\section*{Thermal bias from displaced anchor centroids}

\subsection*{Problem}

A silicon-on-insulator (SOI) accelerometer is soldered to an alumina carrier. Its proof mass, springs and sense combs are cut from the device layer and attached to the handle wafer at point anchors. All dimensions and material parameters below are assumed values, and the results belong to this model sensor.

The released device layer expands with coefficient $\alpha_d=2.5$~ppm/K and the carrier with $\alpha_c=7.0$~ppm/K. The handle surface strains uniformly with the effective coefficient
\begin{equation}
\alpha_s=\alpha_d+\eta(\alpha_c-\alpha_d),
\end{equation}
where $\eta=0.2$ is the fraction of the mismatch transmitted to the anchors.

The mass $m=2.0 \times 10^{-8}$~kg moves along the sense axis $x$. It hangs on two linear springs, $k_1=4.2$~N/m and $k_2=3.8$~N/m, anchored at $p_1=-400\,\mu\mathrm{m}$ and $p_2=400\,\mu\mathrm{m}$. Two combs, anchored at $b_1=-100\,\mu\mathrm{m}$ and $b_2=200\,\mu\mathrm{m}$, are assumed to contain $N_1=12$ and $N_2=8$ identical cells. Each cell is a finger of the mass between two plates of the comb, forming two ideal parallel-plate capacitors in vacuum, of area $A_0$ and assumed gap $d_0=2\,\mu\mathrm{m}$.

At the reference temperature and zero acceleration, the springs are unstressed and the fingers centred. The stiffnesses are independent of temperature, the readout exerts no force, loads are static, and gravity has no component along $x$. The assembly is warmed uniformly by $\Delta T=60$~K. Quote accelerations in units of $g=9.80665\,\mathrm{m/s^2}$, with $\mathrm{m}g=g/1000$.

\begin{enumerate}
\item[(a)] Derive and evaluate the open-loop bias.
\item[(b)] Find the bias under force balance.
\item[(c)] Move the comb anchors to cancel the bias to first order. Find the remainder, and the placement tolerance for a bias limit of $a_{\max}=2\,\mathrm{m}g$.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Open loop.}
Fix the origin on the handle surface. Measure the displacement of a point with initial coordinate $X$ from $X(1+\alpha_d\Delta T)$, its position under free expansion of the device layer. In that reference shape the springs are unstressed and the fingers centred. An anchor moves instead to $X(1+\alpha_s\Delta T)$, so its displacement is $sX$, with
\begin{equation}
s=\Delta\alpha\,\Delta T,\qquad \Delta\alpha=\alpha_s-\alpha_d .
\end{equation}

Let $u$ be the displacement of the mass and $a$ the acceleration of the carrier along $+x$. Spring $i$ is deflected by $u-sp_i$, so Newton's law reads $ma=-\sum_i k_i(u-sp_i)$. With $k=k_1+k_2$ and $\omega_0^2=k/m$,
\begin{equation}
u=-\frac{a}{\omega_0^2}+s\,x_m,\qquad x_m=\frac{k_1p_1+k_2p_2}{k}.
\label{eq:mass}
\end{equation}
The effective anchor of the mass is thus the stiffness-weighted centroid $x_m$.

Comb $j$ follows its anchor, so its fingers are off centre by $y_j=u-sb_j$. Expansion changes the gap to $d=d_0(1+\alpha_d\Delta T)$ and the area to $A=A_0(1+\alpha_d\Delta T)^2$, leaving $A/d^2$ unchanged. The differential capacitance is
\begin{equation}
\Delta C=\sum_j N_j\epsilon_0A\left(\frac{1}{d-y_j}-\frac{1}{d+y_j}\right)
=S\sum_j w_j\left(y_j+\frac{y_j^3}{d^2-y_j^2}\right),
\label{eq:cap}
\end{equation}
where $N=N_1+N_2$, $w_j=N_j/N$ and $S=2N\epsilon_0A_0/d_0^2$. For $|y_j|\ll d$ the linear term gives
\begin{equation}
\Delta C=S(u-s\,x_e),\qquad x_e=w_1b_1+w_2b_2 .
\label{eq:lin}
\end{equation}
The effective anchor of the electrodes is the sensitivity-weighted centroid $x_e$.

Calibration at the reference temperature defines the reading $a_{\rm out}=-\omega_0^2\,\Delta C/S$. Inserting \eqref{eq:mass} into \eqref{eq:lin} gives $a_{\rm out}=a+a_b$, with the bias
\begin{equation}
\boxed{a_b=\omega_0^2\,l\,\Delta\alpha\,\Delta T},\qquad l=x_e-x_m .
\label{eq:bias}
\end{equation}
The separation $l$ is independent of the choice of origin. The data give
\begin{align}
x_m&=-20\,\mu\mathrm{m},\qquad x_e=20\,\mu\mathrm{m},\qquad l=40\,\mu\mathrm{m},\\
\Delta\alpha&=0.90\,\mathrm{ppm/K},\qquad l\,\Delta\alpha\,\Delta T=2.16\,\mathrm{nm},\\
a_b&=(4.00 \times 10^{8}\,\mathrm{s^{-2}})(2.16\,\mathrm{nm})
=0.864\,\mathrm{m/s^2}=88.1\,\mathrm{m}g .
\end{align}
The temperature coefficient is $a_b/\Delta T=1.47\,\mathrm{m}g/\mathrm{K}$. At $a=0$ the larger of the ratios $|y_j|/d$ is $0.0059$, which satisfies the condition for \eqref{eq:lin}.

\paragraph{(b) Force balance.}
An ideal loop applies a force $F$ to the mass to hold $\Delta C=0$, which by \eqref{eq:lin} means $u=sx_e$. Newton's law becomes $ma=F-k(u-sx_m)$, and the reading is
\begin{equation}
\frac{F}{m}=a+\omega_0^2\,s\,(x_e-x_m)=a+a_b .
\end{equation}
The bias is again $88.1\,\mathrm{m}g$, because the loop must hold the mass a distance $sl$ from the point where the spring forces balance.

\paragraph{(c) Coincident centroids.}
Moving both comb anchors by $40\,\mu\mathrm{m}$ towards $-x$, to $b_j'=b_j-l$, makes $x_e=x_m$ and cancels \eqref{eq:bias} for any $\Delta\alpha$. At $a=0$ the combs retain the offsets $y_j=s(x_m-b_j')$, namely $y_1=6.48$~nm and $y_2=-9.72$~nm, whose weighted sum is zero. Equation~\eqref{eq:cap} then leaves the open-loop remainder
\begin{equation}
a_{\rm res}=-\omega_0^2\sum_j\frac{w_jy_j^3}{d^2-y_j^2}=2.1\,\mu g,
\end{equation}
which is of third order in $\Delta T$.

By \eqref{eq:bias}, keeping the first-order bias within $a_{\max}$ requires
\begin{equation}
|l|\le l_{\max}=\frac{a_{\max}}{\omega_0^2\,|\Delta\alpha\,\Delta T|}=0.908\,\mu\mathrm{m}.
\end{equation}
This tolerance also constrains the springs. Since $p_1=-p_2$, the mass centroid is $x_m=p_2(k_2-k_1)/k$. At fixed $k$, an error in $k_2-k_1$ equal to $l_{\max}/p_2=0.23\,\%$ of $k$ uses up the whole allowance.

The remainder for coincident centroids rises as $\Delta T^3$ but stays far below the two linear first-order biases in the logarithmic plot of bias against warming, drawn at fixed $\omega_0$ and $\Delta\alpha=0.90$~ppm/K. The original layout, with $l=40\,\mu\mathrm{m}$, reaches $a_{\max}$ already at $\Delta T=1.4$~K. A layout with $l=0.908\,\mu\mathrm{m}$ reaches it only at $60$~K, where the remainder for $l=0$ is just $2.1\,\mu g$.

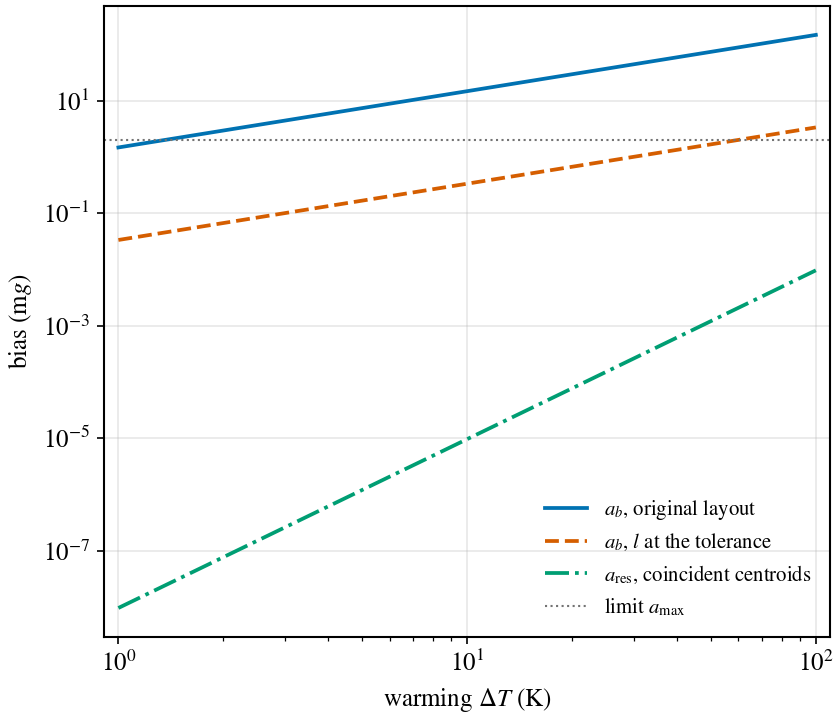

